\section{Density of states from the scattering matrix}

A cavity coupled to leads adds a density of states $D(E)$ to that of the leads alone. The scattering matrix $S(E)$ determines it:
\begin{equation}
D(E)=\frac{1}{2\pi i}\frac{d}{dE}\ln\det S=\frac{\operatorname{Tr}Q}{2\pi\hbar},\qquad Q=-i\hbar\,S^\dagger\frac{dS}{dE}.
\label{eq:result}
\end{equation}
$Q$ is the Wigner--Smith matrix. The two forms agree because $S$ is unitary and $d\ln\det S/dE=\operatorname{Tr}(S^{-1}dS/dE)$. For wide-band leads the added density lies in the cavity and equals $\operatorname{Tr}A/2\pi$, with $A$ the spectral function of the cavity. This page derives these statements twice, first with Green's functions and then by counting the levels of a closed ring. It then applies them to the quantum capacitance of a model graphene cavity.

\subsection{Model and conventions}

Electrons do not interact in the derivations. One spin and valley projection of the cavity has $K$ orbitals, amplitudes $c=(c_1,\dots,c_K)$ and a Hermitian Hamiltonian $H$. There are $M$ lead channels. Each is unfolded into a line on which waves move towards positive $x$ with energy-independent velocity $v$: the incoming wave occupies $x<0$, the outgoing wave $x>0$, and the cavity couples at $x=0$. The band has no edges, and the coupling $W$, a $K\times M$ matrix, does not depend on energy. These premises define the wide-band form used here.

Write the lead amplitudes as $\chi(x)$, a column of $M$ functions. The stationary equations are
\begin{equation}
E\chi=-i\hbar v\,\chi'(x)+\sqrt{\hbar v}\,\delta(x)W^\dagger c,\qquad
(E-H)c=\sqrt{\hbar v}\,W\chi(0).
\label{eq:model}
\end{equation}
At the jump, $\chi(0)$ means the average of its values on the two sides. Set $\chi(0^-)=a/\sqrt{\hbar v}$ and $\chi(0^+)=b/\sqrt{\hbar v}$. Integration of the first equation across $x=0$ gives
\begin{equation}
b=a-iW^\dagger c,\qquad (E-H)c=\tfrac12W(a+b).
\label{eq:match}
\end{equation}
The scattering matrix is defined by $b=Sa$. The square of $W$ has the dimension of an energy, and $\Gamma=WW^\dagger$ is the broadening matrix.

One more premise is needed: no eigenstate of $H$ is decoupled from the leads. That is, no nonzero $c$ satisfies both $Hc=Ec$ and $W^\dagger c=0$.

\subsection{Route 1: Green's functions and determinants}

\paragraph{Cavity Green's function.}
Add a source $s$ to the right-hand side of the cavity equation and let no wave come in, so that $a=0$. Then $b=-iW^\dagger c$, and \eqref{eq:match} becomes
\begin{equation}
\left(E-H+\tfrac{i}{2}\Gamma\right)c=s.
\end{equation}
The retarded Green's function of the cavity is therefore
\begin{equation}
G(E)=(E-H_{\rm eff})^{-1},\qquad H_{\rm eff}=H-\tfrac{i}{2}\Gamma .
\label{eq:G}
\end{equation}
The leads enter through the self-energy $\Sigma=-i\Gamma/2$. The spectral function is $A=i(G-G^\dagger)$. In the eigenstates of the whole system, $G$ is a sum of projections divided by $E-E_m+i0^+$. Hence $A/2\pi$ is the sum of these projections weighted with $\delta(E-E_m)$, and $\operatorname{Tr}A/2\pi$ is the density of states weighted with the probability of being in the cavity.

\paragraph{The leads gain no states.}
The density induced by the cavity could also contain a change in the leads. Let $g$ be the Green's function of the isolated leads and $V$ the coupling from leads to cavity, so that $\Sigma=VgV^\dagger$. Block inversion gives the lead part of the coupled system as $g+gV^\dagger GVg$. Since $g^2=-dg/dE$, the trace of the added part is
\begin{equation}
\operatorname{Tr}\left(GVg^2V^\dagger\right)=-\operatorname{Tr}\left(G\frac{d\Sigma}{dE}\right).
\end{equation}
The total induced density is consequently
\begin{equation}
D=-\frac1\pi\operatorname{Im}\operatorname{Tr}\left[G\left(1-\frac{d\Sigma}{dE}\right)\right].
\label{eq:sigma}
\end{equation}
In the wide-band form $d\Sigma/dE=0$, and
\begin{equation}
D=-\frac1\pi\operatorname{Im}\operatorname{Tr}G=\frac{\operatorname{Tr}A}{2\pi}.
\label{eq:trA}
\end{equation}

\paragraph{Scattering matrix.}
Now let a wave $a$ come in without a source. Insert $b=a-iW^\dagger c$ into the second equation of \eqref{eq:match}. This gives $c=GWa$, and therefore
\begin{equation}
S=1-iW^\dagger GW.
\label{eq:S}
\end{equation}
Sylvester's identity $\det(1-XY)=\det(1-YX)$ moves the determinant from channel space to cavity space:
\begin{equation}
\det S=\det(1-iG\Gamma)=\det G\,\det(G^{-1}-i\Gamma).
\end{equation}
From \eqref{eq:G}, $G^{-1}-i\Gamma=E-H-i\Gamma/2=E-H_{\rm eff}^\dagger$. Thus
\begin{equation}
\det S=\frac{\det(E-H_{\rm eff}^\dagger)}{\det(E-H_{\rm eff})}.
\label{eq:det}
\end{equation}
For a matrix $X$ independent of $E$, Jacobi's formula reads $d\ln\det(E-X)/dE=\operatorname{Tr}(E-X)^{-1}$. Applied to the numerator and the denominator, it gives
\begin{equation}
\frac{1}{2\pi i}\frac{d}{dE}\ln\det S=\frac{1}{2\pi i}\operatorname{Tr}(G^\dagger-G)=\frac{\operatorname{Tr}A}{2\pi}.
\end{equation}
With \eqref{eq:trA} this is the result \eqref{eq:result}.

\paragraph{The matrix behind the trace.}
The same algebra gives $Q$ itself. Because $dG/dE=-G^2$, equation \eqref{eq:S} yields $dS/dE=iW^\dagger G^2W$. Furthermore,
\begin{equation}
S^\dagger W^\dagger G=W^\dagger G^\dagger\left[(G^\dagger)^{-1}+i\Gamma\right]G=W^\dagger G^\dagger,
\end{equation}
since the square bracket equals $G^{-1}$. It follows that
\begin{equation}
Q=\hbar\,W^\dagger G^\dagger GW .
\label{eq:Q}
\end{equation}
For an incoming wave $a$ the cavity holds $c^\dagger c=a^\dagger Qa/\hbar$. This number is never negative, so $Q$ has no negative eigenvalue and $D\ge0$.

\subsection{Route 2: counting the levels of a ring}

This route starts again from \eqref{eq:match} and uses no Green's function, no effective Hamiltonian and no formula for $S$ in terms of them.

\paragraph{Existence and unitarity of $S$.}
Multiply the second equation of \eqref{eq:match} by $c^\dagger$. The left-hand side $c^\dagger(E-H)c$ is real. The first equation gives $c^\dagger W=-i(b-a)^\dagger$, so $-i(b-a)^\dagger(a+b)$ is real as well. The real part of $(b-a)^\dagger(a+b)$ must vanish, which means
\begin{equation}
b^\dagger b=a^\dagger a .
\end{equation}
If $a=0$, then $b=0$, hence $W^\dagger c=0$ and $Hc=Ec$. The premise on decoupled states leaves $c=0$. The linear equations therefore have one solution for each $a$, and $S(E)$ exists at every real energy. By Cramer's rule its elements are rational functions of $E$, and flux conservation makes it unitary. Rellich's theorem then allows its eigenvalues to be written as $e^{i\theta_j(E)}$, with $j=1,\dots,M$ and analytic real phases $\theta_j$.

\paragraph{Closing the leads.}
Join the outgoing end of each channel to its own incoming end, so that each channel forms a ring of length $L$. A flux through the rings adds a common phase $\alpha$ to every round trip. With $\ell=L/\hbar v$, closure requires
\begin{equation}
a=e^{i(\ell E+\alpha)}\,b=e^{i(\ell E+\alpha)}\,S(E)\,a .
\end{equation}
A level exists when one of the eigenphases satisfies
\begin{equation}
\ell E+\alpha+\theta_j(E)=2\pi m,\qquad m\ \text{integer}.
\label{eq:quant}
\end{equation}
Since $a=0$ implies $c=0$, each independent solution $a$ is one level of the closed system, and no level is missed.

\paragraph{Counting.}
Consider a finite energy interval. The derivatives $\theta_j'$ are bounded on it, so $L$ can be chosen large enough to make $\ell+\theta_j'>0$. Then
\begin{equation}
\sum_m\delta(E-E_{jm})=(\ell+\theta_j')\sum_m\delta(\ell E+\alpha+\theta_j-2\pi m).
\end{equation}
Average over $\alpha$ from $0$ to $2\pi$ with uniform weight. The sum of delta functions becomes $1/2\pi$, and the averaged density of the closed system is
\begin{equation}
D_{\rm ring}(E)=\frac{1}{2\pi}\sum_{j=1}^{M}\left[\ell+\theta_j'(E)\right].
\label{eq:ring}
\end{equation}
Without the cavity, $b=a$ and all $\theta_j$ vanish, which leaves $M\ell/2\pi$. The difference is the induced density,
\begin{equation}
D(E)=\frac1{2\pi}\sum_j\theta_j'(E)=\frac{1}{2\pi i}\frac{d}{dE}\ln\det S,
\label{eq:count}
\end{equation}
because $\det S=\exp(i\sum_j\theta_j)$. It does not depend on the length chosen for the rings.

\paragraph{Where the added states are.}
Raise all cavity orbitals by the same energy $U$, so that $H$ becomes $H+U$. In \eqref{eq:match} the energies then occur as $E-U$, and the phases become $\theta_j(E-U)$. Differentiate \eqref{eq:quant} with respect to $U$ at fixed $m$ and $\alpha$, and set $U=0$ afterwards:
\begin{equation}
\frac{dE_{jm}}{dU}=\frac{\theta_j'}{\ell+\theta_j'} .
\label{eq:weight}
\end{equation}
By the Hellmann--Feynman theorem this slope is the probability $p_{jm}$ of finding the electron in the cavity. For degenerate levels the theorem holds for the sum of the slopes, which is all that the density needs. The averaged density weighted with this probability is
\begin{equation}
\frac1{2\pi}\sum_j(\ell+\theta_j')\,\frac{\theta_j'}{\ell+\theta_j'}=\frac1{2\pi}\sum_j\theta_j'=D(E).
\label{eq:local}
\end{equation}
The whole induced density thus lies in the cavity. Since a probability is not negative, $\theta_j'\ge0$.

To reach the open system, give the energy a small positive imaginary part $\eta$. A round trip then carries the factor $e^{-\eta\ell}$, which vanishes as $\ell\to\infty$ at fixed $\eta$. No wave returns, and the cavity responds as it does with open leads. The density \eqref{eq:local} is the same for all sufficiently large $\ell$, so it survives this limit and the subsequent limit $\eta\to0$. The cavity-weighted density of the open system is by definition $\operatorname{Tr}A/2\pi$, which completes the second derivation.

\subsection{What each route assumes}

Both routes assume non-interacting electrons, a Hermitian $H$ with finitely many orbitals, energy-independent $v$ and $W$, and no decoupled cavity state.

\emph{Route 1} uses the self-energy of the leads. Energy independence enters twice: it removes $d\Sigma/dE$ from \eqref{eq:sigma}, and it allows Jacobi's formula to be applied with a constant $H_{\rm eff}$. The route needs neither closed leads nor an average. It yields the determinant \eqref{eq:det} and the full matrix \eqref{eq:Q}.

\emph{Route 2} uses unitarity, analytic eigenphases and a uniform average over the ring phase $\alpha$. The count up to \eqref{eq:count} needs a unitary analytic $S(E)$ and lead waves whose phase is linear in energy; it does not ask how $S$ arises inside the scatterer. The location of the states needs more, namely that $S$ depends on $E$ and $U$ through $E-U$. In the present model this follows from the energy independence of $W$.

\subsection{Resonances and the total phase}

Let $z_k=\varepsilon_k-i\gamma_k/2$ be the $K$ eigenvalues of $H_{\rm eff}$. For an eigenvector $c$ the imaginary part of $z_k$ is $-\tfrac12|W^\dagger c|^2/|c|^2$. It cannot vanish, because $c$ would then be a decoupled eigenstate of $H$. All $\gamma_k$ are therefore positive. Equation \eqref{eq:det} factorises, and
\begin{equation}
D(E)=\frac1{2\pi}\sum_{k=1}^{K}\frac{\gamma_k}{(E-\varepsilon_k)^2+\gamma_k^2/4}.
\label{eq:BW}
\end{equation}
Each term integrates to one state. Define the total scattering phase by $\det S=e^{2i\delta}$ with $\delta\to0$ for $E\to-\infty$. Then
\begin{equation}
\delta(E)=\sum_{k=1}^{K}\left[\frac\pi2+\arctan\frac{2(E-\varepsilon_k)}{\gamma_k}\right],\qquad D=\frac1\pi\frac{d\delta}{dE}.
\label{eq:delta}
\end{equation}
Over the full energy axis each resonance adds $\pi$ to $\delta$ and $2\pi$ to the argument of $\det S$. The factor of two comes from the definition of $\delta$.

\subsection{Quantum capacitance of the graphene cavity}

The model graphene cavity consists of four identical, uncoupled copies of the system above, two spins times two valleys. The temperature is zero and the reservoirs have chemical potential $\mu$. With a uniform potential energy $U$ in the cavity, the number of electrons is
\begin{equation}
N=4\int_{-\infty}^{\mu-U}D(E)\,dE=\frac4\pi\,\delta(\mu-U).
\label{eq:N}
\end{equation}
The quantum capacitance is defined at fixed $U$:
\begin{equation}
C_q=e^2\left.\frac{\partial N}{\partial\mu}\right|_U=4e^2D(\mu-U)=\frac{4e^2}{2\pi\hbar}\operatorname{Tr}Q(\mu-U).
\label{eq:Cq}
\end{equation}

A gate at voltage $V_g$ couples to the cavity through the geometric capacitance $C_g$. Treat the interaction in mean field, with one potential for the whole cavity and no capacitance to other conductors. For electrons of charge $-e$, and up to a constant offset,
\begin{equation}
U=\frac{e^2N}{C_g}-eV_g .
\end{equation}
At fixed $\mu$, $dN/dV_g=-4D\,dU/dV_g$. Insert $dU/dV_g$ and solve for the measured capacitance $C=e\,dN/dV_g$:
\begin{equation}
C=\frac{4e^2D}{1+4e^2D/C_g},\qquad \frac1C=\frac1{C_g}+\frac1{C_q}.
\label{eq:series}
\end{equation}
A capacitance reading with known $C_g$ thus gives $D$, and with it the energy derivative of the total scattering phase.

\paragraph{A cavity with two orbitals.}
Take an assumed energy scale $E_0=$ 1~meV, an assumed $C_g=$ 0.5~fF, and two channels per copy. The assumed matrices are
\begin{equation}
\frac{H}{E_0}=\begin{pmatrix}-0.6&0.2\\ 0.2&0.9\end{pmatrix},\qquad
\frac{W}{\sqrt{E_0}}=\begin{pmatrix}0.8&0.3\\ 0.4&-0.3\end{pmatrix}.
\end{equation}
The eigenvalues of $H_{\rm eff}$ give a lower resonance at −0.613~meV with width 0.666~meV, and an upper one at 0.913~meV with width 0.314~meV. Equations \eqref{eq:BW}, \eqref{eq:Cq} and \eqref{eq:series} then give:

\begin{center}
\begin{tabular}{lccc}
$\mu-U$ (meV) & $D$ per copy (1/meV) & $C_q$ (fF) & $C$ (fF)\\ \hline
−0.613 & 0.978 & 0.627 & 0.278\\
0 & 0.276 & 0.177 & 0.131\\
0.913 & 2.07 & 1.33 & 0.363
\end{tabular}
\end{center}

Among these three settings, $C_q$ is largest at the narrower resonance and smallest between the two. As $\mu-U$ rises from $-2E_0$ to $2E_0$, the phase $\delta$ grows by 1.82$\,\pi$. By \eqref{eq:N} the four copies together take up 7.29 electrons. Over the full energy axis the phase would grow by $2\pi$ and the number of electrons by 8.

The measured capacitance $C$ varies much less than the quantum capacitance $C_q$ when both are plotted against $\mu-U$, here for the matrices above and $C_g=$ 0.5~fF. Near each resonance $C_q$ has a peak that rises above $C_g$, whereas $C$ stays below $C_g$ throughout and shows the same two peaks flattened.

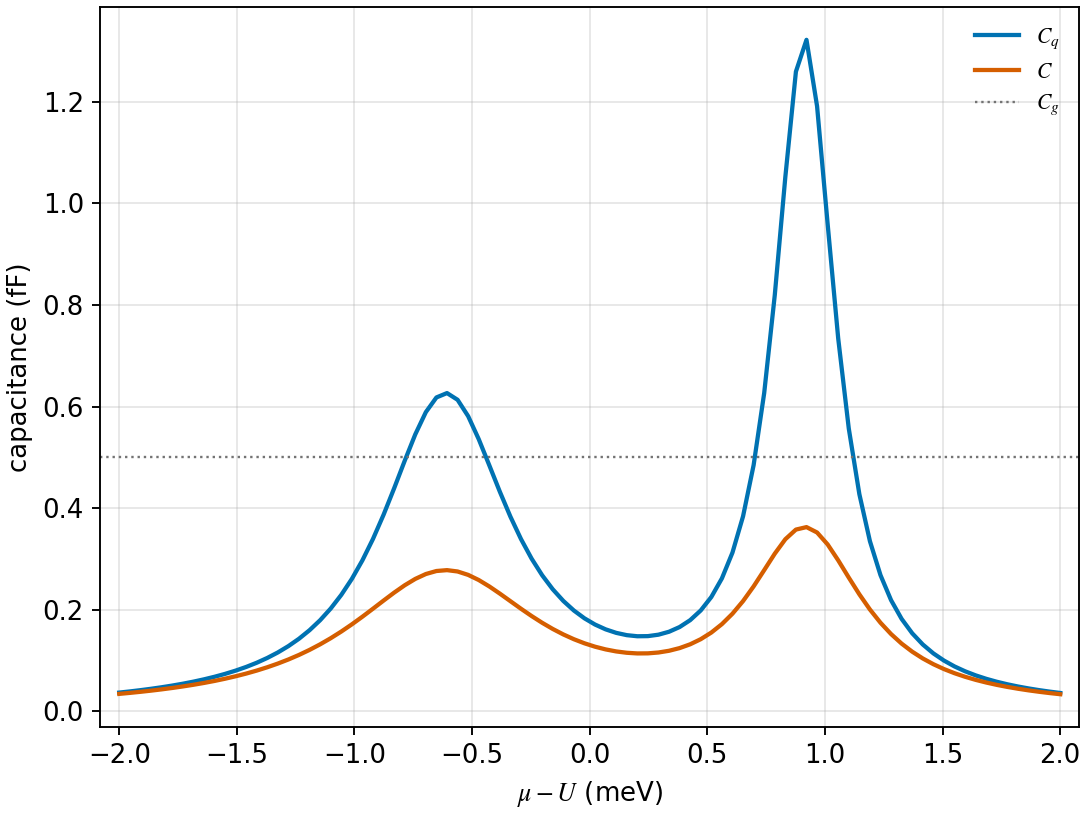

